# Coupled radial Dirac equations in a central field

## Premises and conventions

I consider one electron of mass $m$ with a real potential energy $V(r)$ that depends on the distance $r$ from a fixed centre and enters as the time component of a four-vector potential. There is no magnetic field. A stationary state of total energy $W$, which includes the rest energy $mc^2$, obeys

$$\left[c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r)\right]\psi=W\psi .$$

I use the standard representation, where $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its off-diagonal blocks and $\beta=\mathrm{diag}(1,1,-1,-1)$. The momentum is $\mathbf p=-i\hbar\nabla$, the orbital angular momentum $\mathbf L=\mathbf r\times\mathbf p$ carries its factor $\hbar$, and $\hat{\mathbf r}=\mathbf r/r$.

With an upper two-component part $\varphi$ and a lower part $\eta$, the two block rows are

$$c\,\boldsymbol\sigma\cdot\mathbf p\,\eta=(W-V-mc^2)\,\varphi,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi=(W-V+mc^2)\,\eta. \tag{1}$$

My aim is to remove the angles from (1). For that I need $\boldsymbol\sigma\cdot\mathbf p$ in spherical form, and two-component functions of the angles on which it acts simply.

## Step 1: the momentum term in spherical form

For vector operators $\mathbf A,\mathbf B$ that commute with $\boldsymbol\sigma$, the Pauli algebra gives

$$(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B), \tag{2}$$

with the order of $\mathbf A$ and $\mathbf B$ kept. Setting $\mathbf A=\mathbf B=\hat{\mathbf r}$ gives $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$. Setting $\mathbf A=\hat{\mathbf r}$, $\mathbf B=\mathbf p$, I use $\hat{\mathbf r}\cdot\mathbf p=-i\hbar\,\partial_r$ and $\hat{\mathbf r}\times\mathbf p=\mathbf L/r$:

$$(\boldsymbol\sigma\cdot\hat{\mathbf r})(\boldsymbol\sigma\cdot\mathbf p)=-i\hbar\,\partial_r+\frac{i}{r}\,\boldsymbol\sigma\cdot\mathbf L .$$

I multiply from the left by $\boldsymbol\sigma\cdot\hat{\mathbf r}$, which is its own inverse:

$$\boldsymbol\sigma\cdot\mathbf p=-i\hbar\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\left(\frac{\partial}{\partial r}-\frac{\boldsymbol\sigma\cdot\mathbf L}{\hbar r}\right). \tag{3}$$

The angles now enter through two operators, $\boldsymbol\sigma\cdot\mathbf L$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}$.

## Step 2: the angular spinors

**Eigenvalues of $\boldsymbol\sigma\cdot\mathbf L$.** Let $\mathbf J=\mathbf L+\tfrac12\hbar\boldsymbol\sigma$. Squaring gives

$$\hbar\,\boldsymbol\sigma\cdot\mathbf L=\mathbf J^2-\mathbf L^2-\tfrac34\hbar^2 .$$

Coupling the spherical harmonics of order $l$ to spin 1/2 gives normalised spinors with quantum numbers $j,m_j$. On them $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalue

- $\hbar l$ for $j=l+\tfrac12$,
- $-\hbar(l+1)$ for $j=l-\tfrac12$ (with $l\ge1$).

I define the nonzero integer $\kappa$ by $\kappa=-(l+1)$ in the first case and $\kappa=l$ in the second. Both cases then read

$$\boldsymbol\sigma\cdot\mathbf L\,\chi_{\kappa m_j}=-\hbar(\kappa+1)\,\chi_{\kappa m_j},\qquad j=|\kappa|-\tfrac12 . \tag{4}$$

**Action of $\boldsymbol\sigma\cdot\hat{\mathbf r}$.** I apply (2) in both orders and add:

$$\{\boldsymbol\sigma\cdot\mathbf L,\boldsymbol\sigma\cdot\hat{\mathbf r}\}=\mathbf L\cdot\hat{\mathbf r}+\hat{\mathbf r}\cdot\mathbf L+i\boldsymbol\sigma\cdot(\mathbf L\times\hat{\mathbf r}+\hat{\mathbf r}\times\mathbf L).$$

The two scalar products vanish, because $\mathbf L$ is perpendicular to $\mathbf r$ and $[L_i,\hat r_i]=0$ for each component. For the vector products I use $[L_j,\hat r_k]=i\hbar\,\epsilon_{jkn}\hat r_n$, with summation over repeated indices:

$$(\mathbf L\times\hat{\mathbf r}+\hat{\mathbf r}\times\mathbf L)_i=\epsilon_{ijk}[L_j,\hat r_k]=i\hbar\,\epsilon_{ijk}\epsilon_{jkn}\hat r_n=2i\hbar\,\hat r_i .$$

Hence $\{\boldsymbol\sigma\cdot\mathbf L,\boldsymbol\sigma\cdot\hat{\mathbf r}\}=-2\hbar\,\boldsymbol\sigma\cdot\hat{\mathbf r}$, which I can rearrange as

$$(\boldsymbol\sigma\cdot\mathbf L+\hbar)(\boldsymbol\sigma\cdot\hat{\mathbf r})=-(\boldsymbol\sigma\cdot\hat{\mathbf r})(\boldsymbol\sigma\cdot\mathbf L+\hbar).$$

By (4), $\boldsymbol\sigma\cdot\mathbf L+\hbar$ has the eigenvalue $-\hbar\kappa$ on $\chi_{\kappa m_j}$. On $(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi_{\kappa m_j}$ it therefore has the eigenvalue $+\hbar\kappa$, which belongs to $-\kappa$. The operator $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is a scalar under rotations generated by $\mathbf J$, so $j$ and $m_j$ are unchanged. It is Hermitian and squares to 1, so the norm is unchanged too.

There is one coupled spinor for each $\kappa,m_j$, up to a phase. I fix the phases for positive $\kappa$ by defining $\chi_{\kappa m_j}=-(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi_{-\kappa m_j}$. Since $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$, it follows for both signs of $\kappa$ that

$$(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi_{\kappa m_j}=-\chi_{-\kappa m_j}. \tag{5}$$

## Step 3: separation

Equations (3) to (5) show that $\boldsymbol\sigma\cdot\mathbf p$ turns a radial function times $\chi_{\kappa m_j}$ into another radial function times $\chi_{-\kappa m_j}$. A spinor with $\chi_{\kappa m_j}$ above and $\chi_{-\kappa m_j}$ below is thus mapped by the Hamiltonian to one of the same form. The spinors $\chi_{\kappa m_j}$ form a complete set on the sphere, so every solution splits into parts of this form, each of which solves the equation by itself. I write such a part as

$$\psi=\frac1r\begin{pmatrix}P(r)\,\chi_{\kappa m_j}\\[2pt] iQ(r)\,\chi_{-\kappa m_j}\end{pmatrix}. \tag{6}$$

The factor $1/r$ will cancel the $r^2$ of the volume element, and the factor $i$ will make the radial equations real.

**From the upper to the lower part.** By (4), the term $-\boldsymbol\sigma\cdot\mathbf L/(\hbar r)$ in (3) becomes $(\kappa+1)/r$. Then

$$\boldsymbol\sigma\cdot\mathbf p\,\frac Pr\chi_{\kappa m_j}
=-i\hbar\left[\frac{P'}r-\frac P{r^2}+\frac{(\kappa+1)P}{r^2}\right](\boldsymbol\sigma\cdot\hat{\mathbf r})\chi_{\kappa m_j}
=\frac{i\hbar}{r}\left(P'+\frac{\kappa P}r\right)\chi_{-\kappa m_j}.$$

The last step used (5). I put this into the second equation of (1), whose right side is $(W-V+mc^2)\,iQ\chi_{-\kappa m_j}/r$, and cancel $i\chi_{-\kappa m_j}/r$.

**From the lower to the upper part.** On $\chi_{-\kappa m_j}$ the same term in (3) becomes $(1-\kappa)/r$. Then

$$\boldsymbol\sigma\cdot\mathbf p\,\frac{iQ}r\chi_{-\kappa m_j}
=\hbar\left[\frac{Q'}r-\frac Q{r^2}+\frac{(1-\kappa)Q}{r^2}\right](\boldsymbol\sigma\cdot\hat{\mathbf r})\chi_{-\kappa m_j}
=-\frac{\hbar}{r}\left(Q'-\frac{\kappa Q}r\right)\chi_{\kappa m_j}.$$

I put this into the first equation of (1) and cancel $\chi_{\kappa m_j}/r$.

The two results are the coupled radial Dirac equations:

$$\boxed{\;P'+\frac{\kappa}{r}P=\frac{W-V+mc^2}{\hbar c}\,Q,\qquad Q'-\frac{\kappa}{r}Q=-\frac{W-V-mc^2}{\hbar c}\,P\;} \tag{7}$$

## Step 4: real functions and normalisation

Let $(P_1,Q_1)$ and $(P_2,Q_2)$ solve (7) with the same $W$ and $\kappa$. I differentiate $D_{12}=P_1Q_2-Q_1P_2$ and insert (7). The terms with $\kappa$ cancel, as do those with $Q_1Q_2$ and with $P_1P_2$, so $D_{12}$ is constant.

If both solutions are square integrable, $D_{12}$ is integrable over $0<r<\infty$ by the Cauchy–Schwarz inequality. An integrable constant on an infinite interval is zero, so the two solutions are proportional. A bound state therefore has one radial solution up to a factor.

The coefficients in (7) are real, so the complex conjugate of a bound solution is again a bound solution. Its real and imaginary parts are solutions as well, and at least one of them is not zero. I can thus take $P$ and $Q$ real.

The spinors $\chi_{\pm\kappa m_j}$ are normalised on the sphere, so (6) gives

$$\int\psi^\dagger\psi\,d^3r=\int_0^\infty(P^2+Q^2)\,dr=1. \tag{8}$$

## Step 5: where the spin–orbit coupling sits

Let $E=W-mc^2$ and $D(r)=W-V+mc^2=2mc^2+E-V$. Where $V$ is differentiable and $D\neq0$, the first equation of (7) gives $Q=\hbar c\,(P'+\kappa P/r)/D$. Since $D'=-V'$, inserting this in the second equation gives

$$P''-\frac{\kappa(\kappa+1)}{r^2}P+\frac{V'}{D}\left(P'+\frac\kappa rP\right)+\frac{(E-V)D}{(\hbar c)^2}P=0. \tag{9}$$

Both values of $\kappa$ that belong to one $l$ give $\kappa(\kappa+1)=l(l+1)$. At equal $l$ and $E$, the two equations therefore differ in the term $\kappa V'P/(rD)$ alone.

To lowest order in $1/c^2$ I replace $D$ by $2mc^2$ in that term and multiply (9) by $-\hbar^2/2m$. The term becomes a perturbation $-\kappa\hbar^2V'/(4m^2c^2r)$ of the radial Schrödinger equation. The other corrections of this order are the same for both values of $\kappa$ and drop out of the difference. For $l=1$ the values are $\kappa=1$ ($j=1/2$) and $\kappa=-2$ ($j=3/2$), and first-order perturbation theory gives

$$E_{3/2}-E_{1/2}\approx\frac{3\hbar^2}{4m^2c^2}\int_0^\infty\frac{V'}{r}P^2\,dr. \tag{10}$$

## Numerical illustration: an outer electron in a model of a copper atom

I describe an outer electron of a copper atom by an attractive sphere: $V=-V_0$ for $r<R$ and $V=0$ for $r>R$. The depth $V_0=$ 20 eV and the radius $R=$ 0.2 nm are assumed. Neither is derived from copper, so the levels below are those of the model. I look for bound states with $l=1$ and $-V_0<E<0$.

**Solutions in the two regions.** In each region $V'=0$, and (9) becomes $P''-2P/r^2+(E-V)D\,P/(\hbar c)^2=0$. I define

$$k=\frac{\sqrt{(E+V_0)(2mc^2+E+V_0)}}{\hbar c},\qquad q=\frac{\sqrt{-E\,(2mc^2+E)}}{\hbar c}.$$

The solution that is square integrable at the origin is $P=A\,s(kr)$, and the one that decays at large $r$ is $P=B\,e(qr)$, where

$$s(x)=\frac{\sin x}{x}-\cos x,\qquad e(y)=e^{-y}\left(1+\frac1y\right).$$

Differentiation gives $s'+s/x=\sin x$ and $e'+e/y=-e^{-y}$. I write $P'+\kappa P/r=(P'+P/r)-(1-\kappa)P/r$ and obtain $Q$ from (7):

$$Q=\frac{\hbar c\,A}{D_{\rm in}}\left[k\sin kr-\frac{1-\kappa}{r}s(kr)\right],\qquad
Q=\frac{\hbar c\,B}{D_{\rm out}}\left[-q\,e^{-qr}-\frac{1-\kappa}{r}e(qr)\right].$$

Here $D_{\rm in}=2mc^2+E+V_0$ and $D_{\rm out}=2mc^2+E$.

**Matching.** The jump of $V$ is finite, so by (7) $P'$ and $Q'$ stay bounded at $r=R$, and $P$ and $Q$ are continuous there. I equate the ratio $Q/P$ on both sides, set $x=kR$ and $y=qR$, and multiply by $R\,D_{\rm in}D_{\rm out}\,s(x)/\hbar c$. With $D_{\rm in}-D_{\rm out}=V_0$ the condition becomes

$$D_{\rm out}\,x\sin x+D_{\rm in}\,\frac{y^2}{1+y}\,s(x)+(1-\kappa)\,V_0\,s(x)=0. \tag{11}$$

At given $E$, $\kappa$ enters through the last term alone. That term is zero for $\kappa=1$ and $3V_0\,s(x)$ for $\kappa=-2$. The splitting thus comes from the wall, in line with the factor $V'$ in (9).

**Levels.** I divide (11) by $2mc^2$ and solve it for $b=-E/V_0$, taking a root between $1/5$ and $3/5$ for each $\kappa$:

| State | $\kappa$ | $E$ in eV |
|---|---|---|
| $j=1/2$ | $1$ | -7.622711 |
| $j=3/2$ | $-2$ | -7.622659 |

The $j=1/2$ level lies lower, and the splitting is

$$E_{3/2}-E_{1/2}=\text{0.0521}\ \text{meV}.$$

**Check with the energy integral.** I multiply the first equation of (7) by $\hbar cQ$ and the second by $-\hbar cP$, add them, and integrate. Since $PQ$ vanishes at both ends, an integration by parts and (8) give

$$E=\int_0^\infty\left[V(P^2+Q^2)-2mc^2Q^2+2\hbar c\,Q\left(P'+\frac{\kappa P}r\right)\right]dr .$$

Evaluated with the normalised functions for $\kappa=1$, the right side is -7.622711 eV, which reproduces the root of (11). In this state the lower component carries the share $\int Q^2dr=$ 9.11 × 10⁻⁶ of the norm.

**Check with the spin–orbit formula.** For the sphere, $V'=V_0\,\delta(r-R)$, and (10) becomes

$$E_{3/2}-E_{1/2}\approx\frac{3\hbar^2V_0}{4m^2c^2}\,\frac{P(R)^2}{R}.$$

With $P(R)$ from the normalised $\kappa=1$ solution this is 0.0521 meV. It agrees with the difference of the two roots of (11) to within one part in a thousand.

$R$ is varied in the plot of the $l=1$ splitting, with the depth held at $V_0=$ 20 eV; one curve comes from the two roots of (11), the other from the spin–orbit formula (10). The splitting falls as the sphere widens, and the two curves coincide on the scale of the plot.

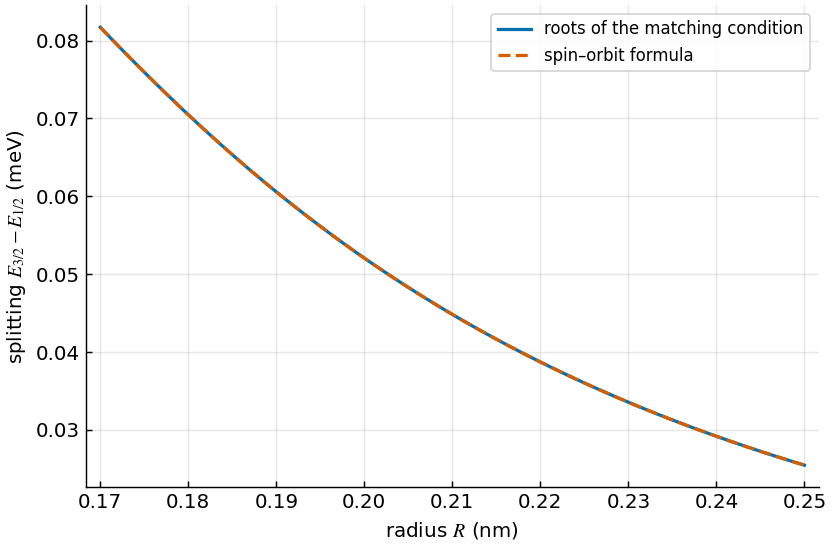

